\section{Response of dissociative diffusion to a change of one parameter}

\subsection{Model and premises}

A solute A moves through a crystal as an interstitial $\mathrm{A}_i$ and becomes an immobile substitutional atom $\mathrm{A}_s$ by filling a vacancy V:
\begin{equation}
\mathrm{A}_i+\mathrm{V}\rightleftharpoons \mathrm{A}_s .
\label{eq:reaction}
\end{equation}
The crystal is a plate $0\le x\le L$ at uniform temperature. The concentrations $C_i$, $C_V$ and $C_s$ are numbers per volume, and a star marks the value in equilibrium with a solute source that covers both faces. We take the defects to be dilute and uncharged, the diffusivities $D_i$ and $D_V$ to be constant, and no other reaction between defects to occur. The faces hold $C_i=C_i^*$ and $C_V=C_V^*$. Internal vacancy sources, such as dislocations, are represented by a production rate $D_V\kappa^2(C_V^*-C_V)$ per volume, which defines a uniform source strength $\kappa^2$. With $R$ the net forward rate of reaction~\eqref{eq:reaction},
\begin{equation}
\begin{aligned}
\partial_t C_i&=D_i\,\partial_x^2C_i-R,\\
\partial_t C_V&=D_V\,\partial_x^2C_V+D_V\kappa^2(C_V^*-C_V)-R,\\
\partial_t C_s&=R .
\end{aligned}
\label{eq:balance}
\end{equation}

The reaction is taken to be fast enough to stay in local equilibrium. In the variables $u=C_i/C_i^*$, $v=C_V/C_V^*$ and $s=C_s/C_s^*$ the law of mass action then reads $s=uv$. Adding the third line of Eq.~\eqref{eq:balance} to each of the first two removes $R$:
\begin{equation}
C_i^*\,\partial_t u+C_s^*\,\partial_t s=D_iC_i^*\,\partial_x^2u ,
\label{eq:solute}
\end{equation}
\begin{equation}
C_V^*\,\partial_t v+C_s^*\,\partial_t s=D_VC_V^*\left[\partial_x^2v+\kappa^2(1-v)\right].
\label{eq:sites}
\end{equation}
Equation~\eqref{eq:solute} counts solute atoms, and Eq.~\eqref{eq:sites} counts lattice sites that hold no host atom.

\subsection{The two limits}

Let the interstitials be fast, $D_i\to\infty$, and let there be no internal sources, $\kappa=0$. After the initial transient Eq.~\eqref{eq:solute} reduces to $\partial_x^2u=0$, and the boundary values give $u=1$. Hence $s=v$, and Eq.~\eqref{eq:sites} becomes $\partial_t s=D_{\mathrm{vac}}\,\partial_x^2s$ with the vacancy-limited coefficient
\begin{equation}
D_{\mathrm{vac}}=\frac{D_VC_V^*}{C_V^*+C_s^*}.
\label{eq:vac}
\end{equation}

Let instead the vacancies be held at equilibrium, $v=1$, which Eq.~\eqref{eq:sites} enforces for $D_V\to\infty$ or $\kappa\to\infty$. Then $s=u$, and Eq.~\eqref{eq:solute} becomes $\partial_t s=D_{\mathrm{int}}\,\partial_x^2s$ with the interstitial-limited coefficient
\begin{equation}
D_{\mathrm{int}}=\frac{D_iC_i^*}{C_i^*+C_s^*}.
\label{eq:int}
\end{equation}
Each coefficient is the diffusivity of the limiting partner multiplied by the fraction of that partner which is mobile. Neither derivation restricts the degree of saturation $s$.

\subsection{Relaxation between the limits}

For finite $D_i$, $D_V$ and $\kappa$ we consider the final approach to saturation, in which $1-u$ and $1-v$ are small. The modes that meet the boundary conditions are
\begin{equation}
\begin{pmatrix}1-u\\ 1-v\end{pmatrix}
=\begin{pmatrix}a\\ b\end{pmatrix}\sin(qx)\,e^{-q^2Dt},
\qquad q=\frac{n\pi}{L},\quad n=1,2,\dots
\end{equation}
To first order $1-s=(1-u)+(1-v)$. With $g=1+\kappa^2/q^2$, Eqs.~\eqref{eq:solute} and \eqref{eq:sites} give
\begin{equation}
\begin{pmatrix}D_iC_i^*&0\\ 0&gD_VC_V^*\end{pmatrix}
\begin{pmatrix}a\\ b\end{pmatrix}
=D\begin{pmatrix}C_i^*+C_s^*&C_s^*\\ C_s^*&C_V^*+C_s^*\end{pmatrix}
\begin{pmatrix}a\\ b\end{pmatrix}.
\label{eq:eigen}
\end{equation}
Both matrices are symmetric and positive definite. By Rayleigh's principle the smaller eigenvalue is therefore
\begin{equation}
D_{\mathrm{eff}}=\min_{a,b}\frac{D_iC_i^*a^2+gD_VC_V^*b^2}{N},
\qquad N=C_i^*a^2+C_V^*b^2+C_s^*(a+b)^2 .
\label{eq:rayleigh}
\end{equation}
Since $q^2$ and $q^2g$ both grow with $q$, so does the decay rate $q^2D_{\mathrm{eff}}$, and the mode $n=1$ lives longest. From here on $q=\pi/L$, and the relaxation time of the plate is $t_r=L^2/(\pi^2D_{\mathrm{eff}})$.

The determinant condition of Eq.~\eqref{eq:eigen} is
\begin{equation}
(D_{\mathrm{int}}-D)(gD_{\mathrm{vac}}-D)=\theta D^2,
\qquad
\theta=\frac{(C_s^*)^2}{(C_i^*+C_s^*)(C_V^*+C_s^*)} .
\end{equation}
Let $D_<$ be the smaller and $D_>$ the larger of $D_{\mathrm{int}}$ and $gD_{\mathrm{vac}}$, and let $r=D_</D_>$. The smaller root is
\begin{equation}
D_{\mathrm{eff}}=\frac{2D_<}{1+r+\sqrt{(1-r)^2+4\theta r}}
=D_<\left[1-\theta r+O(r^2)\right].
\label{eq:root}
\end{equation}
Because $0<\theta<1$, the square root lies between $1-r$ and $1+r$, so that
\begin{equation}
\frac{D_<}{1+r}<D_{\mathrm{eff}}<D_< .
\label{eq:bounds}
\end{equation}
The smaller coefficient thus gives $D_{\mathrm{eff}}$ with a relative error below $r$. Equation~\eqref{eq:vac} applies for $\kappa=0$ and $D_{\mathrm{vac}}\ll D_{\mathrm{int}}$, and Eq.~\eqref{eq:int} applies for $D_{\mathrm{int}}\ll gD_{\mathrm{vac}}$.

\subsection{The question}

A plate of thickness $L=0.5$~mm without internal sources is annealed at $850\,^{\circ}\mathrm{C}$. Model G stands for gold in germanium. Model F is a comparison solute in the same host, with the same substitutional solubility and a faster, more soluble interstitial. All parameters in Table~\ref{tab:parameters} are assumed, so the results belong to the two models and not to a measured material. Each of the five quantities is taken to vary with temperature as $e^{-\beta E}$, where $\beta=1/k_BT$ and $E$ is the constant energy listed beside it.

\begin{table}[ht]
\centering
\caption{Assumed parameters at $850\,^{\circ}\mathrm{C}$ and their assumed Arrhenius energies.}
\label{tab:parameters}
\begin{tabular}{lcclcc}
\hline
Quantity & G & F & Energy (eV) & G & F\\
\hline
$D_i$ (cm$^2$/s) & $2 \times 10^{-5}$ & $2 \times 10^{-4}$ & $E_i$ & $0.5$ & $0.3$\\
$C_i^*$ (cm$^{-3}$) & $10^{12}$ & $2 \times 10^{15}$ & $H_i$ & $3.0$ & $1.5$\\
$D_V$ (cm$^2$/s) & $10^{-5}$ & $10^{-5}$ & $E_V$ & $0.6$ & $0.6$\\
$C_V^*$ (cm$^{-3}$) & $5 \times 10^{14}$ & $5 \times 10^{14}$ & $H_V$ & $2.4$ & $2.4$\\
$C_s^*$ (cm$^{-3}$) & $10^{16}$ & $10^{16}$ & $H_s$ & $2.0$ & $2.0$\\
\hline
\end{tabular}
\end{table}

Both models have $D_{\mathrm{vac}}=4.76 \times 10^{-7}$~cm$^2$/s. Model G has $D_{\mathrm{int}}=2.00 \times 10^{-9}$~cm$^2$/s and is interstitial-limited, with $r=0.00420$. Model F has $D_{\mathrm{int}}=3.33 \times 10^{-5}$~cm$^2$/s and is vacancy-limited, with $r=0.0143$.

In which direction, and by what factor, does $D_{\mathrm{eff}}$ change in each model when one of the following changes is made?
\begin{enumerate}
\item[(a)] The interstitial diffusivity $D_i$ is doubled.
\item[(b)] The vacancy diffusivity $D_V$ is doubled.
\item[(c)] Stronger binding on the lattice site doubles $C_s^*$ at fixed $C_i^*$ and $C_V^*$.
\item[(d)] The activity of the solute source is halved, which for a dilute solute halves $C_i^*$ and $C_s^*$ and leaves $C_V^*$ unchanged.
\item[(e)] Vacancy sources of assumed strength $\kappa^2=10^{7}$~cm$^{-2}$ are introduced.
\item[(f)] The temperature is lowered to $800\,^{\circ}\mathrm{C}$.
\end{enumerate}

\subsection{Prediction by reasoning}

The signs for (a) to (e) follow from Eq.~\eqref{eq:rayleigh}. The quotient is stationary at its minimum, so its derivative with respect to a parameter may be taken at fixed $a$ and $b$. The first row of Eq.~\eqref{eq:eigen}, together with $D_{\mathrm{eff}}<D_{\mathrm{int}}$, shows that $a$ and $b$ have the same sign there, so none of $a$, $b$ and $a+b$ vanishes. The sizes follow from replacing $D_{\mathrm{eff}}$ by $D_<$ before and after the change.

\paragraph{(a) and (b): faster partners.}
Either diffusivity enlarges the numerator of Eq.~\eqref{eq:rayleigh} and leaves $N$ alone, so $D_{\mathrm{eff}}$ rises. Doubling the diffusivity of the limiting partner doubles $D_<$, while doubling the other leaves $D_<$ unchanged. The predicted factors for (a) are 2 in G and 1 in F, and for (b) they are 1 in G and 2 in F.

\paragraph{(c): stronger binding.}
A larger $C_s^*$ enlarges $N$ alone, so $D_{\mathrm{eff}}$ falls: the same transport has to fill more substitutional sites. The factor is $(C_i^*+C_s^*)/(C_i^*+2C_s^*)=0.500$ in G and $(C_V^*+C_s^*)/(C_V^*+2C_s^*)=0.512$ in F.

\paragraph{(d): weaker source.}
The quotient in Eq.~\eqref{eq:rayleigh} is unchanged when all three equilibrium concentrations are multiplied by one number. Halving $C_i^*$ and $C_s^*$ is therefore equivalent to doubling $C_V^*$. Since $D_{\mathrm{eff}}<gD_{\mathrm{vac}}<gD_V$,
\begin{equation}
\frac{\partial D_{\mathrm{eff}}}{\partial C_V^*}=\frac{(gD_V-D_{\mathrm{eff}})\,b^2}{N}>0 ,
\end{equation}
and the weaker source raises $D_{\mathrm{eff}}$. In G the interstitial supply and the substitutional demand are halved together, and the predicted factor is 1. In F the vacancy supply is kept while the demand is halved, and the factor is $(C_V^*+C_s^*)/(C_V^*+C_s^*/2)=1.909$.

\paragraph{(e): internal sources.}
The sources raise $g$ from 1 to $2534$ and with it the numerator of Eq.~\eqref{eq:rayleigh}, so $D_{\mathrm{eff}}$ rises. In G the smaller coefficient remains $D_{\mathrm{int}}$, and the predicted factor is 1. In F the two coefficients change places when $gD_{\mathrm{vac}}=D_{\mathrm{int}}$, that is, at
\begin{equation}
\kappa_c^2=\frac{\pi^2}{L^2}\left(\frac{D_{\mathrm{int}}}{D_{\mathrm{vac}}}-1\right)=2.72 \times 10^{5}\ \mathrm{cm}^{-2}.
\end{equation}
The assumed strength exceeds this value, so F becomes interstitial-limited. Its predicted factor is $D_{\mathrm{int}}/D_{\mathrm{vac}}=70.0$, which is smaller than $g$.

\paragraph{(f): lower temperature.}
Differentiating Eqs.~\eqref{eq:int} and \eqref{eq:vac} gives the apparent activation energies $Q=-\mathrm{d}\ln D/\mathrm{d}\beta$:
\begin{equation}
Q_{\mathrm{int}}=E_i+\frac{C_s^*\,(H_i-H_s)}{C_i^*+C_s^*},
\qquad
Q_{\mathrm{vac}}=E_V+\frac{C_s^*\,(H_V-H_s)}{C_V^*+C_s^*}.
\end{equation}
The energy $H_s$ enters with a minus sign, because cooling lowers the demand as well as the supply. For G, $Q_{\mathrm{int}}=1.50$~eV, and for F, $Q_{\mathrm{vac}}=0.981$~eV. Both are positive, so cooling lowers $D_<$. With $Q$ held at its initial value and $\Delta\beta=0.481$~eV$^{-1}$, the factor $e^{-Q\Delta\beta}$ is $0.486$ in G and $0.624$ in F.

\subsection{Calculation}

Before any change, Eq.~\eqref{eq:root} gives $D_{\mathrm{eff}}=1.99 \times 10^{-9}$~cm$^2$/s and $t_r=1.27 \times 10^{5}$~s for G, with $\theta=0.952$. For F it gives $D_{\mathrm{eff}}=4.71 \times 10^{-7}$~cm$^2$/s and $t_r=538$~s, with $\theta=0.794$. Evaluating $D_<$, $r$ and $\theta$ anew after each change yields Table~\ref{tab:response}. The relaxation time changes by the reciprocal of each factor.

\begin{table}[ht]
\centering
\caption{Factor by which $D_{\mathrm{eff}}$ changes, as predicted from the limits and as calculated from Eq.~\eqref{eq:root}.}
\label{tab:response}
\begin{tabular}{lcccc}
\hline
Change & G, predicted & G, calculated & F, predicted & F, calculated\\
\hline
(a) $D_i$ doubled & 2 & $1.992$ & 1 & $1.006$\\
(b) $D_V$ doubled & 1 & $1.002$ & 2 & $1.978$\\
(c) $C_s^*$ doubled & $0.500$ & $0.500$ & $0.512$ & $0.512$\\
(d) activity halved & 1 & $1.002$ & $1.909$ & $1.891$\\
(e) sources added & 1 & $1.004$ & $70.0$ & $69.3$\\
(f) cooled & $0.486$ & $0.486$ & $0.624$ & $0.626$\\
\hline
\end{tabular}
\end{table}

Every calculated change has the predicted sign, and every factor lies within 2 per cent of its prediction. The small responses to the partner that is not limiting follow from the first-order term of Eq.~\eqref{eq:root}. Doubling its diffusivity halves $r$ and so raises $D_{\mathrm{eff}}$ by the fraction $\theta r/2$. For (b) in G this is $0.200$ per cent, against a calculated $0.200$ per cent. For (a) in F it is $0.567$ per cent, against $0.566$ per cent.

In case (e) the relaxation time of F drops to $7.77$~s. The factor falls short of its prediction because $\theta$ is unchanged while the new ratio $r=0.0276$ exceeds the old one, so that $D_{\mathrm{eff}}$ lies further below its new limit than it lay below the old. For G, Eq.~\eqref{eq:bounds} caps the gain from vacancy sources of any strength at $D_{\mathrm{int}}/D_{\mathrm{eff}}-1=0.400$ per cent.

The plot below shows $D_{\mathrm{eff}}$ from Eq.~\eqref{eq:root} against the source strength $\kappa^2$ for both models at $850\,^{\circ}\mathrm{C}$ and $L=0.5$~mm, together with the smaller coefficient $D_<$ of F. Model G stays at its interstitial limit throughout, whereas F rises with $gD_{\mathrm{vac}}$ and levels off toward $D_{\mathrm{int}}$ beyond $\kappa_c^2=2.72 \times 10^{5}$~cm$^{-2}$. The estimate $D_<$ is poorest at this crossover, where $r=1$ and $D_{\mathrm{eff}}/D_<=1/(1+\sqrt{\theta})=0.529$.

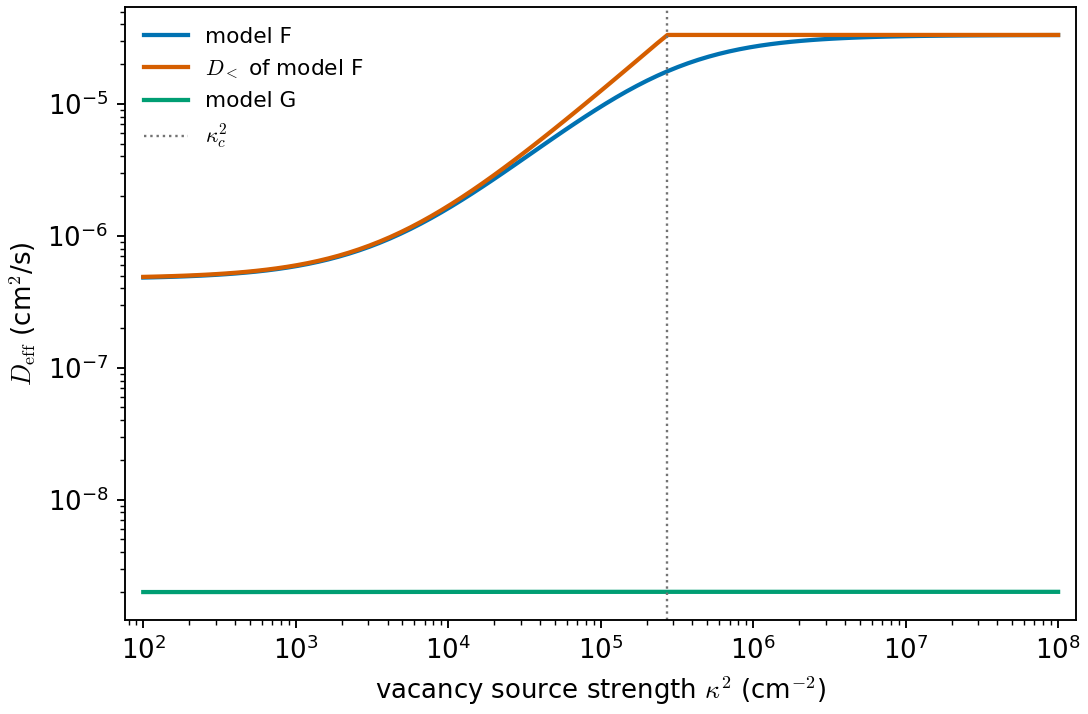

Doubling the substitutional solubility thus nearly halves $D_{\mathrm{eff}}$ in both models and does not tell the limits apart, whereas changes (d) and (e) do. A weaker solute source or added vacancy sources alter $D_{\mathrm{eff}}$ by less than 1 per cent in the interstitial-limited gold model, and multiply it by $1.89$ and $69.3$, respectively, in the vacancy-limited model.